\section{Lossless preheat threshold for liquid-mediated explosive crystallisation}

\subsection{Statement}

An amorphous film is preheated by a flash lamp to the uniform temperature $T_0$. A planar front then runs along the film at constant speed $v$. It consists of a melt layer that consumes amorphous solid on its leading side and deposits crystal on its trailing side. If no heat enters or leaves the film while the front passes, and both solids have the same constant heat capacity $c$, the crystal is left at
\begin{equation}
T_{\mathrm f}=T_0+\frac{H}{c},
\label{eq:final}
\end{equation}
and a self-sustained melt layer requires
\begin{equation}
T_0>T_{\mathrm{al}}-\frac{H}{c}.
\label{eq:threshold}
\end{equation}
Here $H>0$ is the heat released per unit mass when amorphous solid turns into crystal at fixed temperature, and $T_{\mathrm{al}}$ is the melting temperature of the amorphous solid. Condition (\ref{eq:threshold}) is necessary. A steady front also needs interface kinetics that give both sides of the melt layer the same speed $v$.

\subsection{Conventions and premises}

The coordinate $x$ moves with the front, which advances towards $+x$. Crystal occupies $x<0$, melt $0<x<d$ and amorphous solid $x>d$. All phases have density $\rho$, and the pressure is constant. Kinetic energy is left out of the energy balance. Temperature is uniform across the film thickness and continuous at both interfaces. The film on its quartz substrate is treated as thermally isolated, and the lamp supplies no heat during the passage. All balances are taken per unit cross-section of the film, so its micrometre thickness cancels.

The specific enthalpies of crystal and amorphous solid are
\begin{equation}
h_{\mathrm c}(T)=c\,(T-T_{\mathrm r}),\qquad
h_{\mathrm a}(T)=h_{\mathrm c}(T)+H,
\label{eq:solids}
\end{equation}
with an arbitrary reference temperature $T_{\mathrm r}$. Let $L>0$ be the latent heat of crystallisation per unit mass at $T_{\mathrm f}$, and $c_{\mathrm l}$ the constant heat capacity of the melt. Then
\begin{equation}
h_{\mathrm l}(T)=h_{\mathrm c}(T_{\mathrm f})+L+c_{\mathrm l}(T-T_{\mathrm f}).
\label{eq:liquid}
\end{equation}
The amorphous solid melts at a positive speed only if its interface temperature $T_{\mathrm a}=T(d)$ exceeds $T_{\mathrm{al}}$, because only then does the melt have the lower Gibbs energy.

\subsection{Values for a model film}

The model film has the assumed parameters $H=420$~J/g, $c=1.0$~J/(g\,K) and $T_{\mathrm{al}}=1420$~K. Its threshold is
\begin{equation}
T_{\mathrm{al}}-\frac{H}{c}=1000\ \mathrm{K}.
\label{eq:number}
\end{equation}
A preheat of 1100~K leaves the crystal at 1520~K, which is above $T_{\mathrm{al}}$ and meets condition (\ref{eq:threshold}). A preheat of 900~K would leave it at 1320~K, which is below $T_{\mathrm{al}}$, so a self-sustained melt layer is ruled out.

\subsection{First derivation: the energy flux through the front}

In the frame of the front, matter moves towards $-x$ with mass flux $\rho v$. The energy flux towards $+x$ is $-kT'-\rho v h$, where $k$ is the thermal conductivity of the local phase and the prime denotes $d/dx$. In a steady lossless state this flux has the same value at every $x$, including the two sides of each interface. Far ahead, $T\to T_0$ and $T'\to0$, so
\begin{equation}
kT'+\rho v h=\rho v h_{\mathrm a}(T_0).
\label{eq:first}
\end{equation}

\paragraph{Crystal.} Inserting Eq.~(\ref{eq:solids}) gives
\begin{equation}
k_{\mathrm c}T'=-\rho v c\left(T-T_0-\frac{H}{c}\right),
\end{equation}
with the general solution
\begin{equation}
T=T_0+\frac{H}{c}+A\exp\left(-\frac{\rho v c\,x}{k_{\mathrm c}}\right).
\end{equation}
The exponential diverges for $x\to-\infty$. A bounded temperature therefore requires $A=0$. The whole crystal, including its interface with the melt, is at the temperature in Eq.~(\ref{eq:final}).

\paragraph{Melt.} Equations (\ref{eq:solids}) and (\ref{eq:final}) give $h_{\mathrm a}(T_0)=h_{\mathrm c}(T_{\mathrm f})$. With Eq.~(\ref{eq:liquid}), Eq.~(\ref{eq:first}) becomes
\begin{equation}
k_{\mathrm l}T'=-\rho v\left[L+c_{\mathrm l}(T-T_{\mathrm f})\right],\qquad T(0)=T_{\mathrm f}.
\end{equation}
Its solution is
\begin{equation}
T=T_{\mathrm f}-\frac{L}{c_{\mathrm l}}\left(1-e^{-x/\ell}\right),\qquad
\ell=\frac{k_{\mathrm l}}{\rho v c_{\mathrm l}}.
\label{eq:melt}
\end{equation}
The temperature falls from the crystal side to the amorphous side. Hence $T_{\mathrm a}<T_{\mathrm f}$ for every $d>0$.

\paragraph{Amorphous solid.} Here Eq.~(\ref{eq:first}) reads $k_{\mathrm a}T'=-\rho v c(T-T_0)$, so
\begin{equation}
T=T_0+(T_{\mathrm a}-T_0)\exp\left[-\frac{\rho v c\,(x-d)}{k_{\mathrm a}}\right].
\end{equation}
This completes the temperature field and satisfies the condition far ahead.

Melting requires $T_{\mathrm{al}}<T_{\mathrm a}$, and the melt profile gives $T_{\mathrm a}<T_{\mathrm f}$. Together,
\begin{equation}
T_{\mathrm{al}}<T_{\mathrm a}<T_{\mathrm f}=T_0+\frac{H}{c},
\end{equation}
which proves condition (\ref{eq:threshold}).

\subsection{Second derivation: two moving plane sources}

Let all three phases now share the heat capacity $c$ and conductivity $k$, with $D=k/(\rho c)$. The latent heats are then independent of temperature. The crystallising plane at $x=0$ releases $L$ per unit mass, and the melting plane at $x=d$ absorbs $L_{\mathrm a}$. Since enthalpy is a state function,
\begin{equation}
L-L_{\mathrm a}=H.
\label{eq:latent}
\end{equation}

First consider one plane that releases heat $Q$ per unit mass and has moved at speed $v$ for all earlier times. A time $s$ ago it was a signed distance $x+vs$ behind the point now at $x$. Superposing the responses of the one-dimensional heat equation gives the temperature rise
\begin{equation}
\Theta_Q(x)=\frac{Qv}{c}\int_0^\infty
\frac{1}{\sqrt{4\pi Ds}}
\exp\left[-\frac{(x+vs)^2}{4Ds}\right]ds.
\end{equation}
Expand the square and use, for $a\ge0$ and $b>0$,
\begin{equation}
\int_0^\infty s^{-1/2}e^{-a/s-bs}\,ds=\sqrt{\frac{\pi}{b}}\,e^{-2\sqrt{ab}},
\end{equation}
with $a=x^2/(4D)$ and $b=v^2/(4D)$. The result is
\begin{equation}
\Theta_Q(x)=\frac{Q}{c}\exp\left[-\frac{v(x+|x|)}{2D}\right].
\label{eq:source}
\end{equation}
The rise is $Q/c$ behind the plane and $(Q/c)e^{-vx/D}$ ahead of it.

The heat equation is linear, so the source and the sink add:
\begin{equation}
T(x)=T_0+\Theta_L(x)-\Theta_{L_{\mathrm a}}(x-d).
\end{equation}
For $x<0$ both terms have their constant values. Equation (\ref{eq:latent}) then gives
\begin{equation}
T_{\mathrm f}=T_0+\frac{L-L_{\mathrm a}}{c}=T_0+\frac{H}{c}.
\end{equation}
At the melting plane,
\begin{equation}
T_{\mathrm a}=T_0+\frac{L}{c}e^{-vd/D}-\frac{L_{\mathrm a}}{c}
=T_{\mathrm f}-\frac{L}{c}\left(1-e^{-vd/D}\right).
\end{equation}
For $d>0$ the last term lowers the temperature, so $T_{\mathrm a}<T_{\mathrm f}$. The melting requirement $T_{\mathrm a}>T_{\mathrm{al}}$ again yields condition (\ref{eq:threshold}).

\subsection{What each route assumes}

Both routes use the common premises: a steady planar front, no heat loss, equal densities, equal constant heat capacities of the two solids, continuous temperature, $L>0$, and melting only above $T_{\mathrm{al}}$.

\begin{itemize}
\item The first route allows a different conductivity in each phase and a melt heat capacity different from $c$. It obtains the crystal temperature from energy conservation and boundedness far behind the front.
\item The second route requires one heat capacity and one conductivity for all phases. It replaces the boundedness condition by a history: the front has run for all earlier times into material initially at $T_0$.
\end{itemize}

\subsection{Consequences}

\paragraph{Melt thickness.} Setting $x=d$ in Eq.~(\ref{eq:melt}) and solving for $d$ gives
\begin{equation}
d=-\ell\ln\left[1-\frac{c_{\mathrm l}(T_{\mathrm f}-T_{\mathrm a})}{L}\right],
\qquad 0<c_{\mathrm l}(T_{\mathrm f}-T_{\mathrm a})<L.
\label{eq:thickness}
\end{equation}
For the model film, assume $L=1800$~J/g, $c_{\mathrm l}=1.0$~J/(g\,K), $k_{\mathrm l}=50$~W/(m\,K), $\rho=2.5$~g/cm$^3$, $v=10$~m/s and a superheat $T_{\mathrm a}-T_{\mathrm{al}}=20$~K. At $T_0=1100$~K the melt layer is 90.9~nm thick.

The plot below shows the temperature profile around this melt layer for $T_0=1100$~K and the parameters just given, with the conductivity of the amorphous solid assumed equal to $k_{\mathrm l}$. The temperature falls across the melt from $T_{\mathrm f}=1520$~K to $T_{\mathrm a}=1440$~K, which is still above $T_{\mathrm{al}}$. It drops below $T_{\mathrm{al}}$ only in the amorphous solid ahead of the melt.

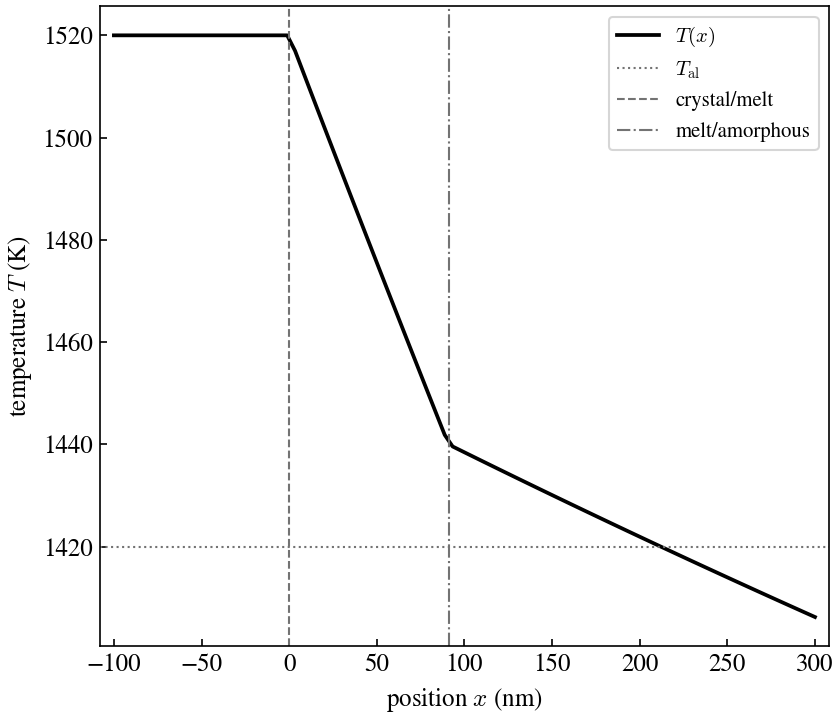

\paragraph{Finite melting kinetics.} If melting at speed $v$ needs the superheat $\delta=T_{\mathrm a}-T_{\mathrm{al}}>0$, the inequality $T_{\mathrm a}<T_{\mathrm f}$ becomes
\begin{equation}
T_0>T_{\mathrm{al}}+\delta-\frac{H}{c}.
\end{equation}
With the assumed superheat, the model threshold rises to 1020~K.

\paragraph{Upper limit.} Crystal grows from the melt only if $T_{\mathrm f}$ lies below the crystal melting temperature $T_{\mathrm{cl}}$. This gives the further condition
\begin{equation}
T_0<T_{\mathrm{cl}}-\frac{H}{c}.
\end{equation}
For an assumed $T_{\mathrm{cl}}=1690$~K, the upper limit in the model is 1270~K. The preheat of 1100~K lies between the two limits.